How does the anneal time for removing dislocation pairs respond to the defect target, the film thickness and the temperature?

I anneal PS-b-PMMA lamellae with a period of 28 nm at 250 °C to remove isolated dislocation pairs. Suppose I change one thing at a time:

(a) I ask for a final defect density ten times lower.
(b) The attempt time for removing a pair doubles.
(c) The film is 10% thicker.
(d) The hotplate is 10 K hotter.
(e) New pairs can form during the anneal.

Which way does the required time move, and by how much? And what happens to the defect count if the thickness or the temperature drifts while I keep the time fixed?

Answer

All five responses follow from a first-order rate law, which rests on four premises.

1. The two dislocations of a pair annihilate with each other, and different pairs do not interact. The unit that disappears is therefore the pair, and n denotes the mean number of pairs per area.

2. Every pair is trapped behind the same free-energy barrier F_b, counted for the whole pair from the trapped state to the top of the barrier. It escapes with a probability per unit time 1/τ, where τ = t₀ exp(F_b/kT). Here t₀ is the attempt time (the inverse attempt frequency), k is Boltzmann's constant and T is the absolute temperature.

3. T, F_b and t₀ stay constant during an anneal.

4. The reverse rate is zero, so no new pairs form. Part (e) lifts this premise.

In a time dt a fraction dt/τ of the surviving pairs disappears. Starting from a density n₀,

dn/dt = −n/τ, so n(t) = n₀ exp(−t/τ).   (1)

Setting n equal to the target n_t < n₀ and taking the logarithm gives the anneal time,

t_a = τ ln(n₀/n_t) = t₀ exp(F_b/kT) ln(n₀/n_t).   (2)

Write b = F_b/kT and Λ = ln(n₀/n_t), and mark values after a change with a prime. Then

t_a′/t_a = (t₀′/t₀) × exp(b′ − b) × (Λ′/Λ).   (3)

The time thus responds logarithmically to the densities, linearly to the attempt time and exponentially to the barrier.

The reference case

Take a model film with your period and temperature, so that T = 523.15 K and kT = 45.1 meV. Its assumed parameters are a thickness d = 30 nm, a barrier F_b = 0.45 eV, an attempt time t₀ = 1 ms, a starting density n₀ = 10⁸ cm⁻² and a target n_t = 0.01 cm⁻². The period does not appear in (2); it acts through the values of F_b and t₀. The numbers below belong to this model and are not measured properties of PS-b-PMMA.

These inputs give b = 9.98, Λ = 23.0 and a pair lifetime τ = 21.6 s. The reference anneal takes t_a = 498 s.

(a) A target ten times lower

Reasoning: in an exponential decay every factor of ten costs the same time. The reference anneal covers ten decades of density, so one more decade should lengthen it by a tenth.

Calculation: Λ grows by ln 10, so (2) gains τ ln 10 = 49.8 s and t_a′ = 548 s. A starting density ten times higher costs the same, because (2) contains the ratio of the two densities.

(b) A doubled attempt time

Reasoning: each pair tries half as often, with the same chance of success per attempt. The whole decay is stretched in time by a factor of two.

Calculation: with b and Λ fixed, (3) gives t_a′/t_a = 2 and t_a′ = 996 s. In this model that is as costly as lowering the target by another ten decades.

(c) A thicker film

Add the premise that the dislocations run straight through the film and that every slice of the film contributes equally to the barrier. Then F_b is proportional to d. Keep t₀ fixed.

Reasoning: the barrier is about ten times kT, so a tenth more thickness adds about one kT. Each added kT multiplies the time by e, so the anneal should become longer by about that factor.

Calculation: for a fractional change δ in thickness, b′ = b(1 + δ), and (3) gives

t_a′/t_a = exp(bδ).   (4)

At d′ = 33 nm the factor is 2.71 and t_a′ = 1351 s. Thinning the film by the same amount gives the reciprocal factor, 0.369, and t_a′ = 184 s. The linearised estimate 1 + bδ = 2.00 for the thicker film falls short of (4), because bδ is of order one although δ is small.

(d) A hotter anneal

Reasoning: first hold F_b and t₀ fixed. The step is about 2% of the absolute temperature, so b falls by about that fraction of itself, or roughly 0.2. The time should drop by somewhat less than a fifth.

Calculation: with T′ = T + ΔT, (3) gives t_a′/t_a = exp(−bΔT/T′) = 0.829, and t_a′ = 413 s.

Now let both quantities depend on temperature, through a constant activation entropy S_b and a constant activation energy E for the attempts:

F_b(T′) = F_b − S_b(T′ − T),
t₀(T′) = t₀ exp[(E/k)(1/T′ − 1/T)].

Reasoning: for positive S_b and E, heating lowers the barrier and makes attempts more frequent. Both effects add to the first, so the time should drop further.

Calculation: since F_b(T′)/kT′ = (F_b + TS_b)/kT′ − S_b/k, the constant S_b/k cancels in b′ − b, and (3) becomes

t_a′/t_a = exp[−(Q/k)(1/T − 1/T′)], with Q = F_b + TS_b + E.   (5)

With assumed values S_b = 1 meV/K and E = 1 eV, Q is 1.97 eV. The logarithm of the time ratio is then Q/F_b = 4.38 times as large as before. The ratio is 0.440 and t_a′ = 219 s.

The slope of ln t_a against 1/kT is therefore Q, so the barrier at one temperature does not fix the thermal response. The sign of the response is set by Q too. Heating shortens the anneal for Q > 0 and lengthens it for S_b < −(F_b + E)/T, which here is −2.77 meV/K.

(e) New pairs form

Let pairs appear at a constant rate g per area. Then dn/dt = g − n/τ, and the steady density is n_eq = gτ. Take an assumed ratio n_eq/n_t = 0.5.

Reasoning: creation opposes removal, so the anneal gets longer. The quantity that decays to zero is now the excess n − n_eq. It has to fall to half the target, which should cost about one extra half-life, τ ln 2.

Calculation: the solution is n(t) = n_eq + (n₀ − n_eq) exp(−t/τ), so for n_eq < n_t

t_a′ = τ ln[(n₀ − n_eq)/(n_t − n_eq)].   (6)

This gives t_a′ = 513 s, an increase of 15.0 s or 3.01%.

Subtracting (2) from (6) leaves τ[ln(1 − n_eq/n₀) − ln(1 − n_eq/n_t)]. This is positive and smaller than −τ ln(1 − n_eq/n_t), which to first order is τ n_eq/n_t. For n_eq ≪ n_t, dropping the reverse rate thus changes the time by a small fraction of one lifetime. As n_eq approaches n_t the time (6) diverges, and for n_eq ≥ n_t no finite anneal reaches the target.

The anneal time t_a without new pairs is plotted against the film thickness on a logarithmic axis, with F_b proportional to d, for the reference inputs at 250 °C and for changes (a), (b) and (d), the last with a step of 10 K and the same S_b and E at every thickness. Each line is straight because the time is exponential in d, and along the reference line 10% more thickness multiplies it by 2.71. That outweighs a doubled attempt time, while a target ten times lower raises the line by only a tenth.

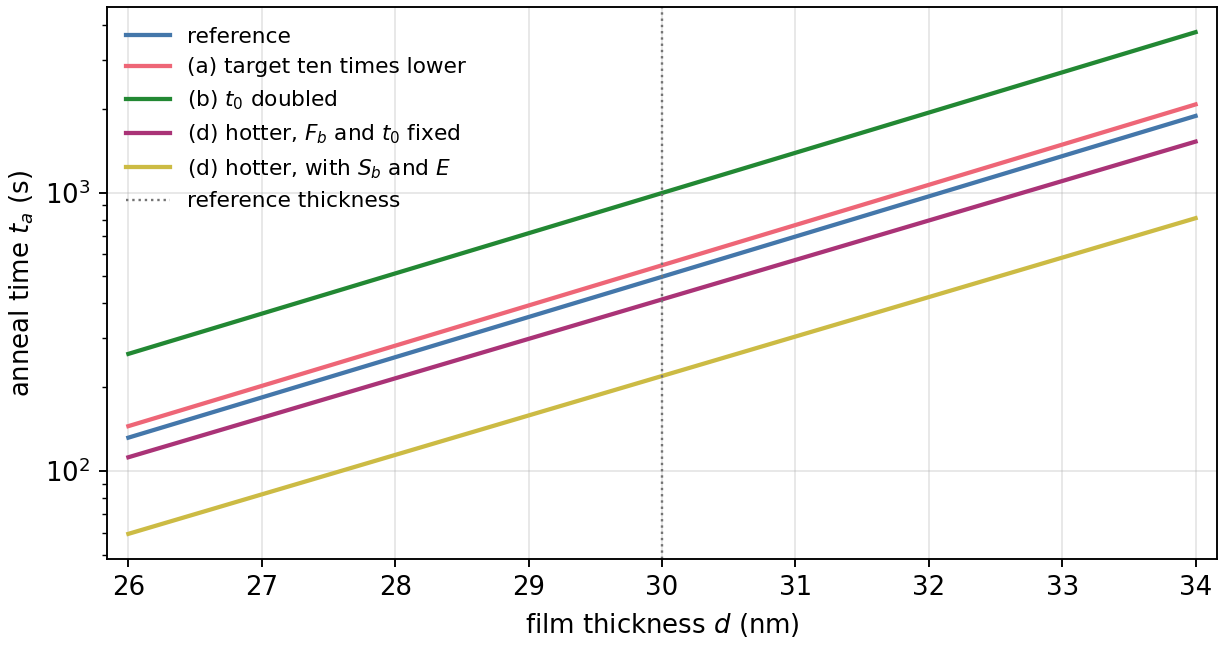

A drift at fixed anneal time

Return to g = 0. Let a drift change the lifetime by a factor r = τ′/τ while the anneal still lasts t_a = Λτ. By (1) the final density is n′ = n₀ exp(−Λ/r), so

n′/n_t = exp[Λ(1 − 1/r)].   (7)

Reasoning: for r near one the exponent is approximately Λ ln r, so the density responds Λ times as strongly as the required time, on a logarithmic scale. A film 1% too thick has ln r = bδ of about a tenth. Multiplied by Λ this is close to ln 10, so expect nearly ten times too many defects.

Calculation: (4) gives r = 1.105, and (7) gives a density 8.91 times the target. For a hotplate 1 K too cold, (5) with Q = 1.97 eV gives r = 1.087 and a density 6.37 times the target. By (2), lengthening the anneal by the factor r restores the target in either case, which takes an extra 52.3 s for the thick film and 43.6 s for the cold hotplate.